# Impurity scattering in the Landau equation: Drude and Einstein relations

In a Fermi liquid the energy of a quasiparticle depends on the distribution of all the others. An elastic collision with an impurity conserves this full energy, so the collision integral acts on the deviation from an equilibrium distribution formed with the full energies. We derive this statement and obtain from it the conductivity, the Hall coefficient and the diffusion coefficients of charge and spin.

## Premises and conventions

We use SI units. The electron charge is $q=-e$ with $e>0$, and complex amplitudes multiply $\exp(i\mathbf k\cdot\mathbf r-i\omega t)$. The index $\eta=\pm1$ labels the spin along a fixed axis, and $\hat{\mathbf p}$ is the direction of the kinetic momentum $\mathbf p$. Brackets $\langle\cdots\rangle$ denote the average over $\hat{\mathbf p}$, brackets $\langle\cdots\rangle'$ the average over $\hat{\mathbf p}'$, and $\theta$ is the angle between the two directions.

**1. The liquid.** The electrons form a normal, isotropic, unpolarised Fermi liquid in three dimensions, on a rigid neutralising background. In equilibrium the quasiparticles have energies $\varepsilon^0_p$ and occupations $n^0(\varepsilon^0_p)$, where $n^0$ is the Fermi function with chemical potential $\mu$. On the Fermi surface their velocity is $\mathbf v=v^*\hat{\mathbf p}$, with $v^*=p_F/m^*$. The electron density $n$ and the density of states $N^*$, both counting the two spins, satisfy

$$n=\frac{p_F^3}{3\pi^2\hbar^3},\qquad N^*=\frac{m^*p_F}{\pi^2\hbar^3},\qquad \frac{N^*v^{*2}}{3}=\frac{n}{m^*}.\tag{1}$$

We take $k_BT\ll p_Fv^*$ and replace $-\partial n^0/\partial\varepsilon$ by $\delta(\varepsilon-\mu)$ in integrals.

**2. The interaction.** A change $\delta n_{\mathbf p\eta}$ of the occupations changes the energies to $\varepsilon_{\mathbf p\eta}=\varepsilon^0_p+\delta\varepsilon_{\mathbf p\eta}$, where

$$\delta\varepsilon_{\mathbf p\eta}=\sum_{\eta'}\int\frac{d^3p'}{(2\pi\hbar)^3}\,\bigl[f^s(\theta)+\eta\eta'f^a(\theta)\bigr]\,\delta n_{\mathbf p'\eta'}.\tag{2}$$

The long-range Coulomb field of a charge imbalance is counted in the macroscopic electric field $\mathbf E$, and $f^{s,a}$ is the short-range remainder. The Landau parameters $F_L^{s,a}$ and the factors $A_L^{s,a}$ are defined by

$$N^*f^{s,a}(\theta)=\sum_{L=0}^\infty F_L^{s,a}P_L(\cos\theta),\qquad A_L^{s,a}=1+\frac{F_L^{s,a}}{2L+1}.\tag{3}$$

All $A_L^{s,a}$ are taken to be positive. Without impurities the liquid is Galilean invariant, and its particles have mass $m$.

**3. The impurities.** They are static, non-magnetic and randomly placed, with number density $n_i$. They scatter independently, elastically and without spin flip, and they leave $n$, $m^*$ and the Landau parameters unchanged. The mean free path $\ell$ obeys $p_F\ell\gg\hbar$. The model contains no other collisions, neither with phonons nor between quasiparticles.

**4. The fields.** We work to first order in $\mathbf E$ and in the departure from equilibrium, with $\hbar k\ll p_F$ and $\hbar\omega\ll p_Fv^*$. A static uniform magnetic field $\mathbf B$, with $\hbar eB/m^*\ll p_Fv^*$, enters through the classical Lorentz force alone.

Under these premises the occupations obey the Landau kinetic equation

$$\frac{\partial n_{\mathbf p}}{\partial t}+\nabla_p\varepsilon_{\mathbf p}\cdot\nabla n_{\mathbf p}+\bigl(q\mathbf E+q\nabla_p\varepsilon_{\mathbf p}\times\mathbf B-\nabla\varepsilon_{\mathbf p}\bigr)\cdot\nabla_pn_{\mathbf p}=I_{\mathbf p},\tag{4}$$

where $I_{\mathbf p}$ is the collision integral. The spin index is suppressed when it is the same in every term.

## The collision integral

### Deviation from local equilibrium

The quasiparticle energy is the derivative of the total energy with respect to the occupation. Moving one quasiparticle from $\mathbf p$ to $\mathbf p'$ therefore changes the total energy by $\varepsilon_{\mathbf p'}-\varepsilon_{\mathbf p}$, with the shifts (2) included. A static impurity takes up no energy, so this difference must vanish in a collision.

By isotropy the transition probability has a weight $w(\theta)$ that is the same for a process and its reverse; we take it to be smooth and non-negative. The Pauli factors in the balance of gain and loss then combine to

$$n_{\mathbf p'}(1-n_{\mathbf p})-n_{\mathbf p}(1-n_{\mathbf p'})=n_{\mathbf p'}-n_{\mathbf p},$$

and the collision integral is

$$I_{\mathbf p}=\int\frac{d^3p'}{(2\pi\hbar)^3}\,w(\theta)\,\delta(\varepsilon_{\mathbf p}-\varepsilon_{\mathbf p'})\,(n_{\mathbf p'}-n_{\mathbf p}).\tag{5}$$

Because of the delta function, (5) vanishes for any distribution that is a function of the full energy $\varepsilon_{\mathbf p}$. In particular it vanishes for the *local equilibrium* distribution $n^0(\varepsilon_{\mathbf p})$. We therefore distinguish two deviations,

$$n_{\mathbf p}=n^0(\varepsilon^0_p)+\delta n_{\mathbf p}=n^0(\varepsilon_{\mathbf p})+\delta\bar n_{\mathbf p}.$$

Expanding $n^0(\varepsilon_{\mathbf p})$ to first order gives $\delta\bar n_{\mathbf p}=\delta n_{\mathbf p}-(\partial n^0/\partial\varepsilon)\,\delta\varepsilon_{\mathbf p}$. Both deviations are concentrated at the Fermi surface, and we write them in terms of two functions of direction with the dimension of energy:

$$\delta n_{\mathbf p}=-\frac{\partial n^0}{\partial\varepsilon}\,\nu(\hat{\mathbf p}),\qquad \delta\bar n_{\mathbf p}=-\frac{\partial n^0}{\partial\varepsilon}\,\bar\nu(\hat{\mathbf p}),\qquad \bar\nu=\nu+\delta\varepsilon.\tag{6}$$

Now insert $n_{\mathbf p}=n^0(\varepsilon_{\mathbf p})+\delta\bar n_{\mathbf p}$ into (5). The first part cancels. The remainder is already of first order, so the energies in the delta function may be given their equilibrium values. The integral over $|\mathbf p'|$ supplies the density of states of one spin, $N^*/2$, and leaves

$$I_{\mathbf p}=-\frac{\partial n^0}{\partial\varepsilon}\,\bigl\langle W(\theta)\,[\bar\nu(\hat{\mathbf p}')-\bar\nu(\hat{\mathbf p})]\bigr\rangle',\qquad W=\tfrac12N^*w.\tag{7}$$

Thus the collisions act on $\bar\nu$. The rate of scattering into the solid angle $d\Omega'$ is $W\,d\Omega'/4\pi$, and we define the differential cross section of an impurity for quasiparticles by $W=4\pi n_iv^*\,dS/d\Omega$.

### Expansion in spherical harmonics

Split each function into parts symmetric and antisymmetric in spin, $\nu_\eta=\nu^s+\eta\nu^a$. The sum over $\eta'$ in (2) removes the cross terms, so that

$$\delta\varepsilon^{s,a}(\hat{\mathbf p})=\bigl\langle N^*f^{s,a}(\theta)\,\nu^{s,a}(\hat{\mathbf p}')\bigr\rangle'.$$

This expression and (7) both contain a kernel that depends on $\theta$ alone. For such a kernel $K$, the addition theorem of spherical harmonics gives

$$\bigl\langle K(\theta)\,Y_{LM}(\hat{\mathbf p}')\bigr\rangle'=Y_{LM}(\hat{\mathbf p})\;\frac12\int_0^\pi K(\theta)P_L(\cos\theta)\sin\theta\,d\theta.\tag{8}$$

Let $\nu_L$ be the part of $\nu$ made of harmonics of degree $L$. For $K=N^*f^{s,a}$ the factor in (8) is $F_L^{s,a}/(2L+1)$, by the orthogonality of the Legendre polynomials. Equation (6) becomes

$$\bar\nu_L^{s,a}=A_L^{s,a}\,\nu_L^{s,a}.\tag{9}$$

For $K=W$, the average in (7) becomes $-\sum_L\bar\nu_L/\tau_L$, with

$$\frac1{\tau_L}=n_iv^*\int d\Omega\,\frac{dS}{d\Omega}\,\bigl[1-P_L(\cos\theta)\bigr].\tag{10}$$

The rate for $L=0$ vanishes, which expresses the conservation of the number of quasiparticles of each spin. The other rates are positive, and they are the same in the two spin channels because $W$ does not depend on spin. The case $L=1$ defines the transport time $\tau$, the transport cross section and the mean free path:

$$\tau=\tau_1,\qquad S_{\rm tr}=\int d\Omega\,\frac{dS}{d\Omega}(1-\cos\theta),\qquad \ell=v^*\tau=\frac1{n_iS_{\rm tr}}.\tag{11}$$

## The linearised kinetic equation

We treat the terms on the left of (4) in turn. The time derivative acts on $\delta n_{\mathbf p}$, since the global equilibrium is stationary. The two terms with spatial gradients combine to

$$\mathbf v\cdot\nabla\delta n_{\mathbf p}-\frac{\partial n^0}{\partial\varepsilon}\,\mathbf v\cdot\nabla\delta\varepsilon_{\mathbf p}=\mathbf v\cdot\nabla\delta\bar n_{\mathbf p}.$$

The electric force is of first order and acts on the equilibrium distribution, giving $q\mathbf E\cdot\mathbf v\,\partial n^0/\partial\varepsilon$.

In the magnetic term we again write $n_{\mathbf p}=n^0(\varepsilon_{\mathbf p})+\delta\bar n_{\mathbf p}$. The momentum gradient of the first part is parallel to $\nabla_p\varepsilon_{\mathbf p}$ and hence perpendicular to the Lorentz force. What remains is $q(\mathbf v\times\mathbf B)\cdot\nabla_p\delta\bar n_{\mathbf p}$. This derivative is tangent to the Fermi surface and does not act on $\partial n^0/\partial\varepsilon$.

Removing the common factor $-\partial n^0/\partial\varepsilon$, we obtain for each spin

$$\frac{\partial\nu}{\partial t}+\mathbf v\cdot\nabla\bar\nu+q(\mathbf v\times\mathbf B)\cdot\nabla_p\bar\nu-q\mathbf E\cdot\mathbf v=-\sum_L\frac{\bar\nu_L}{\tau_L}.\tag{12}$$

The time derivative contains $\nu$, while drift, Lorentz force and collisions contain $\bar\nu$. A stationary problem written in terms of $\bar\nu$ is therefore free of explicit Landau parameters. They return through (9) when the state changes in time or when $\bar\nu$ is converted into a density.

## Density, current and their equations of motion

The change of the electron density is $\delta n=N^*\langle\nu^s\rangle$. The electric current is the sum of $q\,n_{\mathbf p}\nabla_p\varepsilon_{\mathbf p}$ over momenta and spins. The local equilibrium part, $n^0(\varepsilon_{\mathbf p})\nabla_p\varepsilon_{\mathbf p}$, is the momentum gradient of a function that vanishes at large $p$, and it integrates to zero. Hence

$$\mathbf j=qN^*\langle\mathbf v\,\bar\nu^s\rangle=qN^*v^*A_1^s\,\langle\hat{\mathbf p}\,\nu^s\rangle.\tag{13}$$

The second form follows from (9), because an average with the weight $\hat{\mathbf p}$ selects $L=1$.

The momentum density is $N^*p_F\langle\hat{\mathbf p}\,\nu^s\rangle$. Galilean invariance requires the particle current $\mathbf j/q$ to equal the momentum density divided by $m$. Comparison with (13) gives $v^*A_1^s=p_F/m$, which is Landau's relation

$$\frac{m^*}{m}=A_1^s=1+\frac{F_1^s}{3}.\tag{14}$$

Next average the spin-symmetric part of (12) over directions. The electric term is odd in $\hat{\mathbf p}$ and drops out. The magnetic operator generates rotations about $\mathbf B$, so it mixes no different values of $L$ and annihilates $L=0$. The collision term has no part with $L=0$. We are left with the continuity equation

$$q\,\frac{\partial\,\delta n}{\partial t}+\nabla\cdot\mathbf j=0.\tag{15}$$

To find the equation for the current, multiply (12) by $qN^*\mathbf v$ and average, using $\langle\hat p_\alpha\hat p_\beta\rangle=\delta_{\alpha\beta}/3$. Write $\bar\nu_1^s=\hat{\mathbf p}\cdot\mathbf u$, so that $\mathbf j=qN^*v^*\mathbf u/3$. The five terms are as follows.

- The time derivative gives $(1/A_1^s)\,\partial\mathbf j/\partial t$, by (9).
- The drift term gives $qN^*v^{*2}(\tfrac13\nabla\bar\nu_0^s+\nabla\cdot\Pi)$. Here $\bar\nu_0^s=A_0^s\,\delta n/N^*$, and the tensor $\Pi_{\alpha\beta}=\langle(\hat p_\alpha\hat p_\beta-\tfrac13\delta_{\alpha\beta})\,\bar\nu^s\rangle$ is determined by the harmonics with $L=2$.
- In the magnetic term, $(\mathbf v\times\mathbf B)\cdot\nabla_p(\hat{\mathbf p}\cdot\mathbf u)=\hat{\mathbf p}\cdot(\mathbf B\times\mathbf u)/m^*$. It gives $(q/m^*)\,\mathbf B\times\mathbf j$.
- The electric term gives $-q^2N^*v^{*2}\mathbf E/3=-(ne^2/m^*)\mathbf E$, by (1).
- The collision term gives $-\mathbf j/\tau$.

Collecting them, we have

$$\frac1{A_1^s}\frac{\partial\mathbf j}{\partial t}+\frac{\mathbf j}{\tau}+\frac{q}{m^*}\,\mathbf B\times\mathbf j=\frac{ne^2}{m^*}\,\mathbf E-\frac q3v^{*2}A_0^s\,\nabla\delta n-qN^*v^{*2}\,\nabla\cdot\Pi.\tag{16}$$

## The renormalised Drude formula

In a uniform state the gradients vanish and (16) is a closed equation for $\mathbf j$. For $\mathbf B=0$ it reads $(1/\tau-i\omega/A_1^s)\,\mathbf j=(ne^2/m^*)\mathbf E$. The conductivity is therefore

$$\boxed{\;\sigma(\omega)=\frac{ne^2}{m^*}\,\frac{1+F_1^s/3}{(1+F_1^s/3)/\tau-i\omega}\;}\tag{17}$$

At zero frequency the factor $1+F_1^s/3$ cancels. With $\tau/m^*=\ell/p_F$ we find

$$\sigma_0=\frac{ne^2\tau}{m^*}=\frac{ne^2\ell}{p_F}=\frac{ne^2}{p_F\,n_iS_{\rm tr}}.\tag{18}$$

The Fermi momentum is fixed by the density through (1). At given $n$ and $n_i$, the interaction thus affects $\sigma_0$ solely through the quasiparticle cross section $S_{\rm tr}$.

Using (14), we can put (17) in the Drude form with the mass $m$:

$$\sigma(\omega)=\frac{ne^2}{m}\,\frac1{1/\tau_D-i\omega},\qquad \tau_D=\frac{\tau}{A_1^s}=\frac{m}{m^*}\,\tau.\tag{19}$$

The two times have different meanings. The time $\tau$ describes the randomisation of the direction of one quasiparticle in an otherwise undisturbed liquid. The time $\tau_D$ is the decay time of a uniform current after the field is switched off, as (16) shows. They differ because a displaced Fermi surface shifts the energies, so that its deviation from local equilibrium is $A_1^s$ times its deviation from global equilibrium.

The real part of (19) is a Lorentzian of half width $1/\tau_D$, with area

$$\int_0^\infty\frac{\sigma_0\,d\omega}{1+\omega^2\tau_D^2}=\frac{\pi\sigma_0}{2\tau_D}=\frac{\pi ne^2}{2m}.$$

This area is independent of both the impurities and the interaction.

## Hall coefficient and cyclotron resonance

Keep the state uniform and restore $\mathbf B=B\hat{\mathbf z}$. Solving (16) for the field, and using $q^2=e^2$, gives

$$\mathbf E=\frac{\mathbf j}{\sigma(\omega)}+\frac1{nq}\,\mathbf B\times\mathbf j.\tag{20}$$

The effective mass has cancelled from the last term, since it divides the electric and the magnetic force alike. For a current along $x$ we have $E_x=j_x/\sigma(\omega)$, so the longitudinal resistivity is independent of $B$. The transverse field defines the Hall coefficient,

$$\boxed{\;R_H=\frac{E_y}{j_xB}=\frac1{nq}=-\frac1{ne}\;}\tag{21}$$

It contains neither $\tau$ nor a Landau parameter. At zero frequency the Hall angle $\theta_H$ is given by

$$\tan\theta_H=\left|\frac{E_y}{E_x}\right|=\frac{eB\ell}{p_F}=\omega_c\tau_D,\qquad \omega_c=\frac{eB}{m}.$$

For the circular components $j_\pm=j_x\pm ij_y$ we have $(\mathbf B\times\mathbf j)_\pm=\pm iBj_\pm$. Equation (20) then separates into $j_\pm=\sigma_\pm E_\pm$, with

$$\sigma_\pm(\omega)=\frac{ne^2}{m}\,\frac1{1/\tau_D-i(\omega\pm\omega_c)}.\tag{22}$$

The real part of $\sigma_-$ peaks at $eB/m$, although a single quasiparticle circles the Fermi surface at the frequency $eB/m^*$. The factor $A_1^s$ in the time derivative converts one frequency into the other.

## Diffusion and the Einstein relation

### Closing the equations

Set $\mathbf B=0$ and consider a density wave with $\mathbf k$ and $\mathbf E$ along $z$. The disturbance has axial symmetry, so we write $\bar\nu^s=\sum_La_LP_L(\zeta)$ with $\zeta=\hat p_z$. The drift term in (12) is $ikv^*\zeta\bar\nu^s$. The recurrence

$$(2L+1)\,\zeta P_L=(L+1)P_{L+1}+LP_{L-1}$$

turns (12) into the hierarchy

$$\left(\frac1{\tau_L}-\frac{i\omega}{A_L^s}\right)a_L+ikv^*\left[\frac{L}{2L-1}\,a_{L-1}+\frac{L+1}{2L+3}\,a_{L+1}\right]=qEv^*\,\delta_{L1}.\tag{23}$$

We now add the premise of slow variation: $kv^*\tau_L\ll1$ and $|\omega|\tau_L/A_L^s\ll1$ for all $L\ge1$. For $L\ge2$, each amplitude in (23) is then smaller than the preceding one by a factor of order $kv^*\tau_L$. In particular,

$$a_2\simeq-\tfrac23\,ikv^*\tau_2\,a_1.$$

In the equation for $L=1$ this amplitude contributes $\tfrac25ikv^*a_2=\tfrac4{15}k^2v^{*2}\tau_2\,a_1$. Relative to the collision term $a_1/\tau$, the term with $\Pi$ in (16) therefore has the size $\tfrac4{15}k^2v^{*2}\tau\tau_2$. The time derivative has the relative size $|\omega|\tau_D$. To lowest order in these small parameters both drop out, and (16) becomes

$$\mathbf j=\sigma_0\mathbf E-qD\,\nabla\delta n,\qquad \boxed{\;D=\tfrac13v^{*2}\tau\,(1+F_0^s)\;}\tag{24}$$

The factor $1+F_0^s$ appears because the drift is driven by the gradient of $\bar\nu_0^s$, which includes the shift of the quasiparticle energies with density.

### The thermodynamic derivative

Consider a uniform equilibrium state whose chemical potential is raised by $\delta\mu$. In keeping with premise 2, $\mu$ excludes the electrostatic energy. The occupations are $n^0(\varepsilon_{\mathbf p}-\delta\mu)$, with the full energies of the new state. By (6) this means $\bar\nu^s=\delta\mu$, and by (9) $\nu^s=\delta\mu/A_0^s$. Multiplying by $N^*$ gives

$$\frac{\partial n}{\partial\mu}=\frac{N^*}{1+F_0^s}.\tag{25}$$

In the product of (24) and (25) the Landau parameter cancels, and (1) gives $D\,\partial n/\partial\mu=N^*v^{*2}\tau/3=n\tau/m^*$. Comparison with (18) yields the Einstein relation

$$\boxed{\;\sigma_0=e^2D\,\frac{\partial n}{\partial\mu}\;}\tag{26}$$

With $\mathbf E=-\nabla\phi$ and $\nabla\delta n=(\partial n/\partial\mu)\nabla\mu$, the current (24) takes the form

$$\mathbf j=-\frac{\sigma_0}{q}\,\nabla(\mu+q\phi).$$

It vanishes when the electrochemical potential is uniform, as equilibrium requires.

A charge imbalance creates its own field, $\nabla\cdot\mathbf E=q\,\delta n/\epsilon_0$. Together with (15) and (24), Gauss's law gives a free density wave the decay rate $Dk^2+\sigma_0/\epsilon_0$. At this rate, the premise of slow variation for $L=1$ requires $\sigma_0\tau_D/\epsilon_0\ll1$. When that condition fails, the free decay lies outside the premise, and $D$ retains its meaning as the coefficient of the density gradient in (24) for slowly varying states.

## Spin diffusion

The electric force is the same for both spins, so it is absent from the antisymmetric part of (12). Define the polarisation density and its current by

$$n_a=n_\uparrow-n_\downarrow=N^*\langle\nu^a\rangle,\qquad \mathbf j_a=N^*\langle\mathbf v\,\bar\nu^a\rangle.$$

For $\mathbf B=0$ the angular average of (12) gives $\partial n_a/\partial t+\nabla\cdot\mathbf j_a=0$. The amplitudes of $\bar\nu^a$ obey (23) with $A_L^a$ in place of $A_L^s$, with the same $\tau_L$, and with zero on the right. Under the corresponding premise of slow variation, the steps that led to (24) give $\mathbf j_a=-D_a\nabla n_a$, and hence

$$\frac{\partial n_a}{\partial t}=D_a\nabla^2n_a,\qquad \boxed{\;D_a=\tfrac13v^{*2}\tau\,(1+F_0^a)\;}\tag{27}$$

A polarisation wave carries no charge and decays at the rate $D_ak^2$. This rate tends to zero with $k$, so the premise of slow variation is met at sufficiently long wavelengths.

Shifting the chemical potentials of the two spins by $\pm\mu_a$ gives $\bar\nu^a=\mu_a$. The argument used for (25) then gives $\partial n_a/\partial\mu_a=N^*/(1+F_0^a)$, and therefore

$$\sigma_0=e^2D_a\,\frac{\partial n_a}{\partial\mu_a},\qquad \frac{D_a}{D}=\frac{1+F_0^a}{1+F_0^s}.\tag{28}$$

The ratio of the two diffusion coefficients is independent of the concentration and the cross section of the impurities.

## Numerical illustration: a model of a dilute K–Rb alloy

Take a model alloy of the K–Rb kind at $T$ = 4 K, with a solute fraction $x$ = 1 % and a field $B$ = 1 T. All of the following parameters are assumed, and the results are those of the model.

- Each atom supplies one electron, so that $n_i=xn$. The density is $n$ = 1.4 × 10²² cm⁻³, and $m$ is the free-electron mass.
- The Landau parameters are $F_0^s$ = −0.8, $F_1^s$ = 0.15 and $F_0^a$ = −0.4. All others are zero.
- A solute atom has the cross section $dS/d\Omega=(S/4\pi)(1+b\cos\theta)$, with $S$ = 0.5 Å² and $b$ = 0.5.

The integrals (10) and (11) give $S_{\rm tr}=S(1-b/3)$ = 0.417 Å², and $1/\tau_L=n_iv^*S$ for $L\ge2$. Equation (1) gives $p_F/\hbar$ = 7.46 nm⁻¹, and (14) gives $m^*/m$ = 1.05, so that $v^*$ = 8.22 × 10⁵ m/s. The inequalities in premises 1, 3 and 4 are met, since $k_BT/p_Fv^*$ = 8.5 × 10⁻⁵, $p_F\ell/\hbar$ = 1.3 × 10⁴ and $\hbar eB/(m^*p_Fv^*)$ = 2.7 × 10⁻⁵.

The field $B$ is used for the Hall effect and the cyclotron resonance. The Drude line, the diffusion coefficients and the decay of a polarisation wave are evaluated at $\mathbf B=0$.

| Quantity | Equation | Value |
|---|---|---|
| Mean free path $\ell$ | (11) | 1.71 µm |
| Transport time $\tau$ | (11) | 2.09 ps |
| Current decay time $\tau_D$ | (19) | 1.99 ps |
| Conductivity $\sigma_0$ | (18) | 7.84 × 10⁸ S/m |
| Hall coefficient $R_H$ | (21) | −4.46 × 10⁻¹⁰ m³/C |
| Charge diffusion coefficient $D$ | (24) | 940 cm²/s |
| $\partial n/\partial\mu$ | (25) | 5.21 × 10²² eV⁻¹ cm⁻³ |
| Spin diffusion coefficient $D_a$ | (27) | 2820 cm²/s |

The Drude line has the half width $1/2\pi\tau_D$ = 80.1 GHz, larger than $1/2\pi\tau$ = 76.3 GHz by the factor $m^*/m$. In the magnetic field $\tan\theta_H$ = 0.349, and the real part of $\sigma_-$ peaks at $\omega_c/2\pi$ = 28.0 GHz.

The plot below shows the real parts of the Drude conductivity (19) at $\mathbf B=0$ and of $\sigma_\pm$ from (22) at $B$ = 1 T, in units of $\sigma_0$, for $\tau_D$ = 1.99 ps. The field shifts the Lorentzian by $\omega_c$, to higher frequency for $\sigma_-$ and to lower frequency for $\sigma_+$, without changing its height or width. Since $\omega_c\tau_D$ = 0.349, the shift is smaller than the half width, and the cyclotron resonance is a broad maximum.

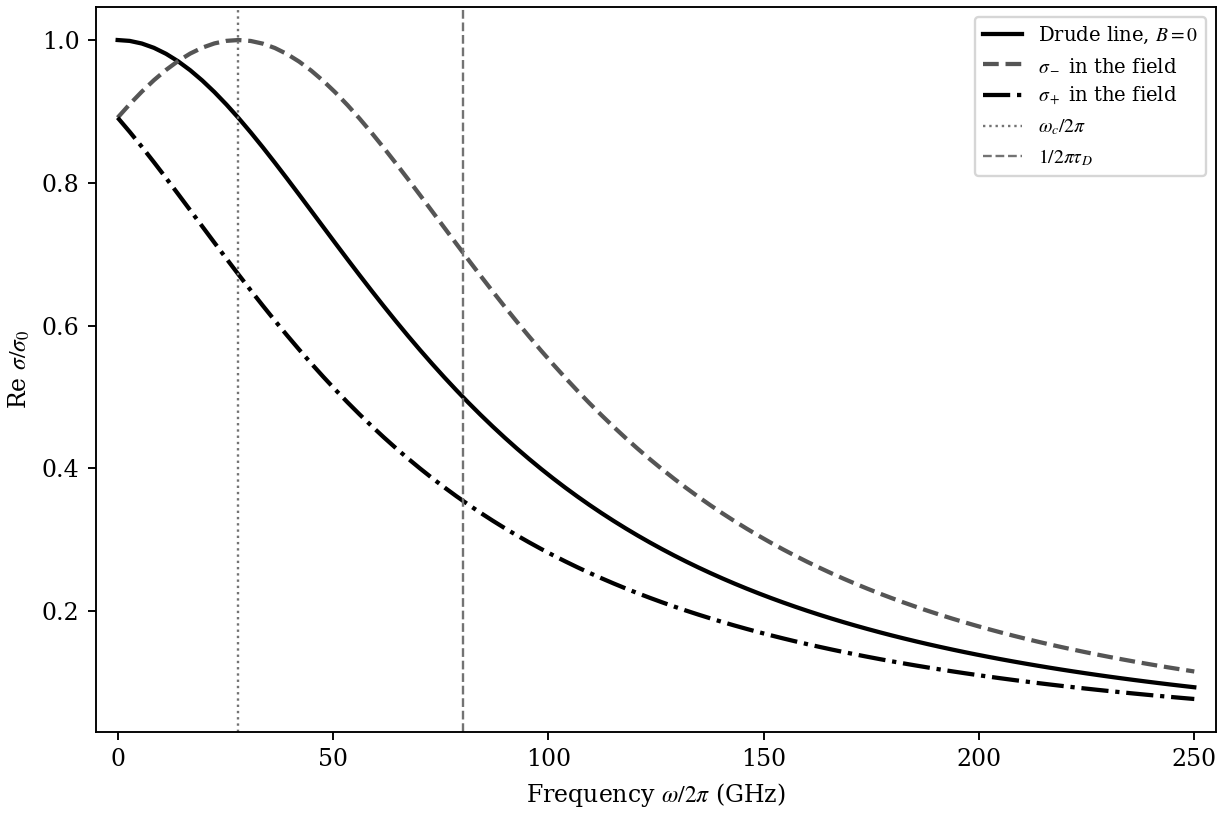

Both diffusion coefficients lie below $v^*\ell/3$ = 4700 cm²/s, because $F_0^s$ and $F_0^a$ are negative. The reduction of $D$ is compensated by the increase of $\partial n/\partial\mu$: the product $e^2D\,\partial n/\partial\mu$ is 7.84 × 10⁸ S/m, equal to $\sigma_0$. Since $\sigma_0\tau_D/\epsilon_0$ = 1.8 × 10⁸ is far above unity, $D$ serves in this model as the coefficient in (24) and does not give the free decay of a charge wave.

At $\mathbf B=0$, a polarisation wave of assumed wavelength 100 µm has $k\ell$ = 0.108. According to (27) it decays in the time $1/D_ak^2$ = 0.899 ns. The slowest decay rate of the antisymmetric hierarchy (23), solved with all amplitudes up to $L=4$ and with the time derivatives kept, is 0.9997 times $D_ak^2$.